How does vacancy–interstitial recombination in implanted Ge respond when one condition changes?

QUESTION

I am modelling Ge held at 400 °C. A short implantation pulse at t = 0 leaves equal densities of randomly placed vacancies and interstitials. The vacancies are fast and the interstitials nearly immobile. My transport parameters are assumed, not measured for Ge: D_V = 10⁻¹⁰ cm²/s, D_I = 10⁻¹³ cm²/s and a contact radius R = 0.5 nm. For annihilation on contact I use

k(t) = 4πRD [1 + R/√(πDt)], with D = D_I + D_V.

Starting from t = 0.05 ms, what happens to k if I change one thing at a time?

(1) The interstitials become ten times as mobile.
(2) The whole experiment runs at 350 °C instead. The assumed migration energies are 0.8 eV for vacancies and 1.2 eV for interstitials.
(3) The contact radius doubles.
(4) I read k four times as late.

And one about the survivors:

(5) The pulse leaves half the initial density, which I assumed to be C₀ = 2 × 10¹⁹ cm⁻³ of each defect. What happens to the half-life?

ANSWER

Split k into its two terms first, because they respond differently. The signs and bounds then follow without a calculator.

Premises

The defects diffuse independently and isotropically in a continuum, exert no force on each other before contact, and annihilate at once at separation R. No pair starts closer than R, and the starting positions are uncorrelated. There are no other sinks. R does not depend on temperature.

Where the two terms come from

Sit on one interstitial. Relative to it, a vacancy diffuses with D = D_I + D_V, because the variances of independent displacements add. With the density zero at r = R and c∞ far away, the diffusion equation gives

c(r,t) = c∞ [1 − (R/r) erfc((r − R)/√(4Dt))].

The inward flow through the contact sphere is 4πR²D ∂c/∂r at r = R. Dividing it by c∞ gives your k(t), which can be written as

k(t) = 4πRD + 4πR² √(D/(πt)).

The first term is the steady supply from far away. The second is the area of the contact sphere times the flux per unit density into a flat absorbing wall. It fades as 1/√t, because the density gradient at contact flattens towards its steady value.

The ratio of the second term to the first is s = R/√(πDt). At your reference time s = 0.399, so both terms matter.

Prediction by reasoning

(1) More mobile interstitials: k rises, but hardly. Only the sum D_I + D_V enters, and D_I is a small part of it. Stopping the interstitials altogether would not stop recombination either, since the vacancies still come to them.

(2) Cooling: k falls, but by a smaller factor than D. Both diffusivities fall because both migration energies are positive. The steady term follows D, while the transient term follows √D.

(3) Doubled radius: k more than doubles, but does not quadruple. The steady term goes as R and the transient term as R².

(4) Later reading: k falls, but stays above half its old value. The steady term does not change, and the transient term halves because it goes as 1/√t.

(5) Half the initial density: k(t) does not change, since it contains no density. The half-life more than doubles. With a constant k it would exactly double, but here k declines, so the extra waiting time is spent at a lower k.

Prediction by calculation

Let D change by a factor q, R by a factor p, or t by a factor m, each with the other two fixed. With s taken at the reference point, k changes by

D → qD: (q + s√q)/(1 + s)
R → pR: (p + p²s)/(1 + s)
t → mt: (1 + s/√m)/(1 + s)

The reference value is k = 8.80 × 10⁻¹⁷ cm³/s, and its late-time limit is 4πRD = 6.29 × 10⁻¹⁷ cm³/s.

(1) Ten times D_I gives q = 1.009. Then k changes by a factor 1.008, a rise of 0.77 percent. In the late-time limit the factor is q itself.

(2) Each diffusivity changes by exp[−(E/k_B)(1/T₁ − 1/T₀)], where E is its migration energy, k_B is Boltzmann's constant, and T₀ and T₁ are the old and new absolute temperatures (the Celsius value plus 273.15, in kelvin). Adding the two new diffusivities gives q = 0.331. At the same time after the pulse, k changes by a factor 0.400. In the late-time limit it changes by the full factor q.

(3) With p = 2, k changes by a factor 2.57. In the late-time limit the factor is 2.

(4) With m = 4, k changes by a factor 0.857. In the late-time limit the factor is 1.

Steps (1) to (4) are plotted here as the factor by which k changes, against the reference reading time t, with the reference values D_V = 10⁻¹⁰ cm²/s, D_I = 10⁻¹³ cm²/s and R = 0.5 nm held fixed apart from the change named on each curve. As t grows and the transient term fades, the factor falls towards 2 for the doubled radius and towards q = 0.331 for cooling, and rises towards 1 for the later reading. For the more mobile interstitials it stays close to 1 throughout.

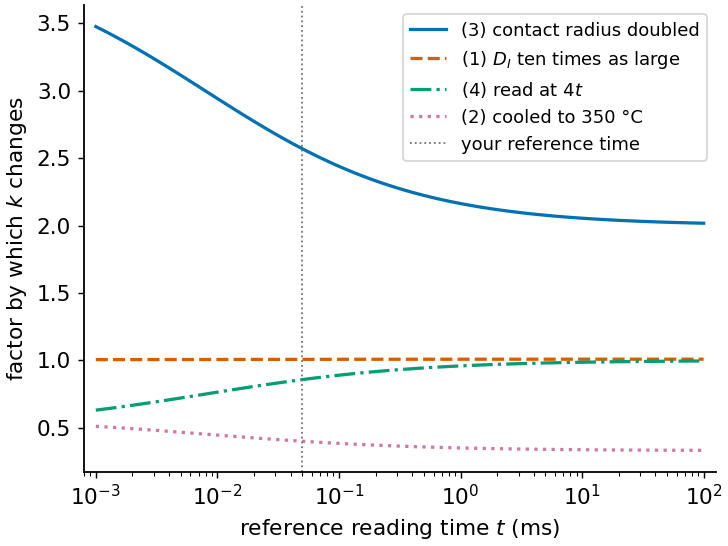

(5) For the survivors, take the rate to be k(t) times the product of the two mean densities. The densities start equal and stay equal, so

dC/dt = −k(t) C², and hence 1/C(t) − 1/C₀ = ∫₀ᵗ k(t′) dt′ = 4πR [Dt + 2R√(Dt/π)].

At the half-life τ the left side equals 1/C₀. Define g = 4R³C₀ and x = 4πRDC₀τ. The condition becomes

x + 2√(gx) = 1, so √x = √(1 + g) − √g,

and therefore

τ = [√(1 + g) − √g]² / (4πRDC₀).

Your parameters give g = 0.0100 and τ = 0.651 ms. Halving C₀ halves g and gives τ = 1.38 ms, longer by a factor 2.12. The excess over 2 is the mark of the transient.

Two consequences

Cooling affects the half-life differently from k at a fixed time. D and t enter the survivor equation only as the product Dt, and g does not contain D. The half-life therefore goes exactly as 1/D, with the transient included. In case (2) it grows by a factor 1/q = 3.03, although k at the fixed reading time falls by the weaker factor 1/0.400.

The condition "t much greater than R²/D" also needs care, because s falls only as 1/√t. Solving s = R/√(πDt) for the time gives t = R²/(πDs²). For the transient term to drop to 1/100 of the steady one, you must wait 79.5 ms in this model. Before that, a constant k = 4πRD underestimates the rate constant by more than one part in 101.

All these numbers belong to the model with your assumed parameters. To redo them for another parameter set, compute s for the responses of k in (1) to (4), and g for the half-life in (5).